# Oscillatory capillary tail of the edge bead: a three-site ring

**Result.** A film of thickness $h_0$ spins at angular speed $\omega$ on a chip of radius $R$. A small steady disturbance at the edge decays inward as

$$\eta(s)=C\,e^{-as/2}\cos\!\left(\tfrac{\sqrt3}{2}as+\varphi\right),\qquad a=\left(\frac{3\rho\omega^2R}{\gamma h_0}\right)^{1/3}.$$

Here $s=R-r$ is the distance inward from the edge, $\rho$ the density and $\gamma$ the surface tension. The edge conditions set $C$ and $\varphi$.

## Premises

- Newtonian liquid of constant viscosity $\mu$, no slip at the chip, no shear stress at the free surface.
- Small slopes and lubrication flow. Evaporation, gravity and Coriolis force are left out.
- Over the tail, the centrifugal force per volume is fixed at $\rho\omega^2R$, the edge is treated as straight, and the outward flux is steady and uniform.
- The interior is treated as the half-line $s\ge0$, with $\eta\to0$ far inward.

## From the film to a linear equation

Let $f$ be the outward driving force per volume and $z$ the height above the chip. The velocity is $u=f(hz-z^2/2)/\mu$. Integration over $0\le z\le h$ gives the flux per edge length

$$q=\frac{f h^3}{3\mu}.$$

The capillary pressure is $p=-\gamma h_{rr}$, relative to the ambient gas. Its outward force is $-p_r=\gamma h_{rrr}=-\gamma h_{sss}$, because each derivative changes sign when $r$ is replaced by $s$. Hence

$$q=\frac{h^3}{3\mu}\left(\rho\omega^2R-\gamma h_{sss}\right).$$

Far inward $h=h_0$, so $q=\rho\omega^2R\,h_0^3/(3\mu)$. Equating the two fluxes removes $\mu$:

$$\gamma h_{sss}=\rho\omega^2R\left(1-\frac{h_0^3}{h^3}\right).$$

Set $h=h_0+\eta$ and expand:

$$1-\frac{h_0^3}{h^3}=3\frac{\eta}{h_0}-6\frac{\eta^2}{h_0^2}+\dots$$

The linear term gives

$$\eta'''=a^3\eta .$$

The ratio of the quadratic term to the linear term has magnitude $2|\eta|/h_0$.

## The smallest model: three sites on a ring

Use $x=as$ and three amplitudes, all lengths:

$$u_0=\eta,\qquad u_1=\eta'/a,\qquad u_2=\eta''/a^2 .$$

The third-order equation becomes

$$\frac{du}{dx}=Pu,\qquad P=\begin{pmatrix}0&1&0\\0&0&1\\1&0&0\end{pmatrix}.$$

Each site is driven by the next one, and the last by the first. All material data sit in the length scale $1/a$.

**Modes.** Insert $u_j=\lambda^j e^{\lambda x}$. Closing the ring requires

$$\lambda^3=1:\qquad \lambda=1,\qquad \lambda=-\tfrac12\pm\tfrac{\sqrt3}{2}i .$$

The first mode grows inward. The other two decay and oscillate.

**Removing the growing mode.** The sum $S=u_0+u_1+u_2$ obeys $dS/dx=S$, so $S=S(0)e^x$. Decay far inward requires $S(0)=0$, and then $S=0$ everywhere:

$$\eta''+a\eta'+a^2\eta=0 .$$

This is a damped oscillator in the distance $s$. Two modes remain, and with them two free constants.

**Closed form.** On the decaying plane,

$$u_j=C e^{-x/2}\cos\!\left(\tfrac{\sqrt3}{2}x+\varphi+\tfrac{2\pi j}{3}\right),\qquad j=0,1,2 .$$

The three sites carry the same damped wave, shifted in phase by $2\pi/3$ from site to site. Site 0 is the stated result. The sum of squares has no oscillation:

$$u_0^2+u_1^2+u_2^2=\tfrac32C^2e^{-x}.$$

**Edge data.** For given $u_0(0)$ and $u_1(0)$,

$$C\cos\varphi=u_0(0),\qquad C\sin\varphi=-\frac{u_0(0)+2u_1(0)}{\sqrt3}.$$

## Solved case: a crest at the edge

Let the disturbance have height $b>0$ and zero slope at $s=0$. The condition $S=0$ fixes the curvature, so $u(0)=(b,0,-b)$. Then $C=2b/\sqrt3$ and $\varphi=-\pi/6$:

$$\eta=b\,e^{-x/2}\left[\cos\tfrac{\sqrt3x}{2}+\tfrac1{\sqrt3}\sin\tfrac{\sqrt3x}{2}\right],$$

$$\eta'=-\frac{2ab}{\sqrt3}\,e^{-x/2}\sin\tfrac{\sqrt3x}{2}.$$

- First zero of $\eta$: $s=4\pi/(3\sqrt3\,a)$.
- Extrema: $s_n=2\pi n/(\sqrt3\,a)$, with $\eta(s_n)=(-1)^n b\,e^{-n\pi/\sqrt3}$.
- Each extremum has 0.163 times the magnitude of the one before it. This ratio contains no material or process parameter.

## Numbers: PMMA solution on a small chip

The model chip is round, has a diameter of 10 mm and spins about its centre at 50 revolutions per second. The PMMA solution for electron-beam lithography is represented by an assumed density of 1000 kg/m³, an assumed surface tension of 0.03 N/m and an assumed wet thickness of 5 µm. The assumed crest height is 100 nm. The results belong to this model.

| Quantity | Value |
|---|---|
| $R$ | 5 mm |
| $1/a$ | 46.6 µm |
| first zero of $\eta$ | 113 µm from the edge |
| first dip | 169 µm from the edge |
| wavelength $4\pi/(\sqrt3a)$ | 338 µm |

Two size checks follow from the premises. The ratio of the length scale $1/a$ to the radius is $1/(aR)=$ 0.00932. At the crest, the quadratic term is 0.0400 times the linear one in magnitude.

## Comparison with the general statement

The ring is solved numerically as $u(x)=e^{xP}u(0)$. The general formula is evaluated with $C=2b/\sqrt3$ and $\varphi=-\pi/6$.

| $as$ | $s$ (µm) | $\eta$ from ring (nm) | $\eta$ from formula (nm) |
|---|---|---|---|
| 1 | 46.6 | 66.0 | 66.0 |
| $2\pi/\sqrt3$ | 169 | −16.3 | −16.3 |
| $4\pi/\sqrt3$ | 338 | 2.66 | 2.66 |

The two columns agree because the ring is the linear film equation in other variables. The general statement leaves $C$ and $\varphi$ free, and the crest condition picks one pair.

**Scaling.** At fixed $h_0$, $1/a\propto\omega^{-2/3}$. Doubling the speed multiplies every distance in the tail by 0.630. The ratio of successive extrema stays the same.

Doubling the speed at fixed $h_0$ is shown here for the crest at the edge of the model chip, with $b=$ 100 nm, $h_0=$ 5 µm and the other chip and liquid data unchanged. The first dip moves from 169 µm to 107 µm from the edge, while its depth stays at 16.3 nm.

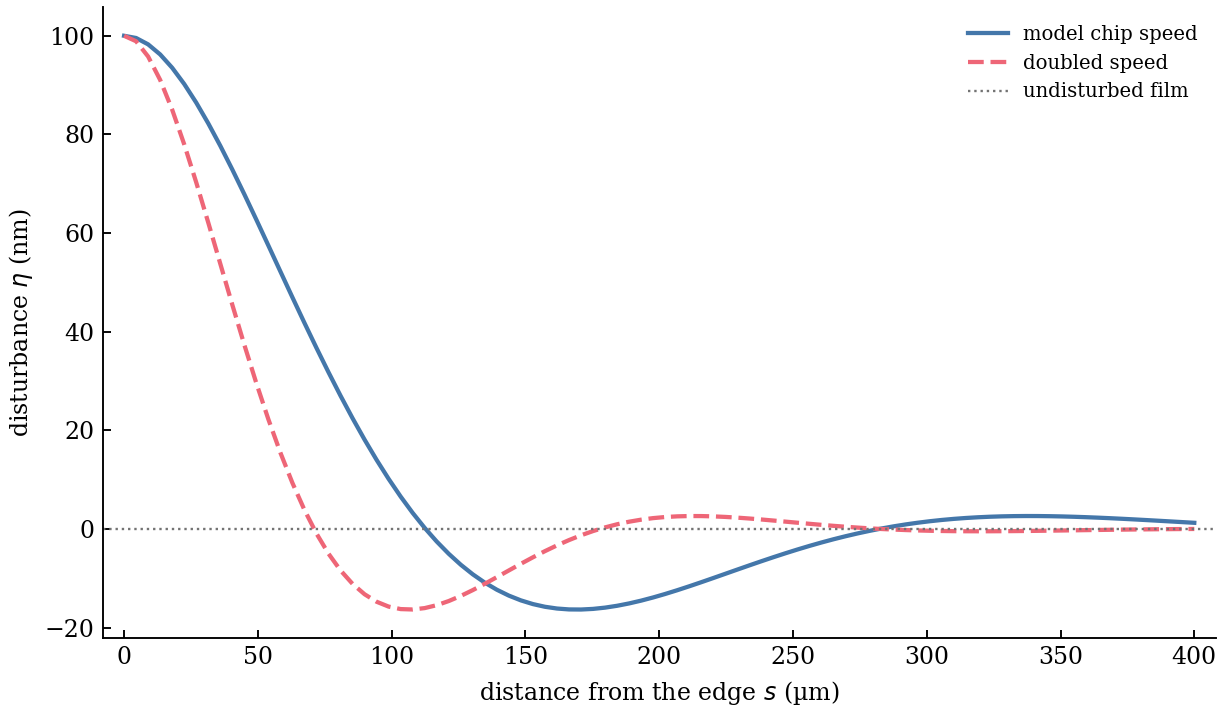

## Exercise

Replace the crest by an edge with height $b$ and zero curvature, $\eta''(0)=0$. Find the first dip.

**Solution.** $S=0$ gives $u(0)=(b,-b,0)$, hence $C=2b/\sqrt3$ and $\varphi=\pi/6$. The slope vanishes where $u_1=0$, first at $\sqrt3x/2=2\pi/3$. Therefore

$$s=\frac{4\pi}{3\sqrt3\,a},\qquad \eta=-b\,e^{-2\pi/(3\sqrt3)} .$$

For the model chip the dip lies 113 µm from the edge and is 29.8 nm deep. The changed edge condition shifts the phase and the dip, while $a$, the decay rate and the wavelength are unchanged.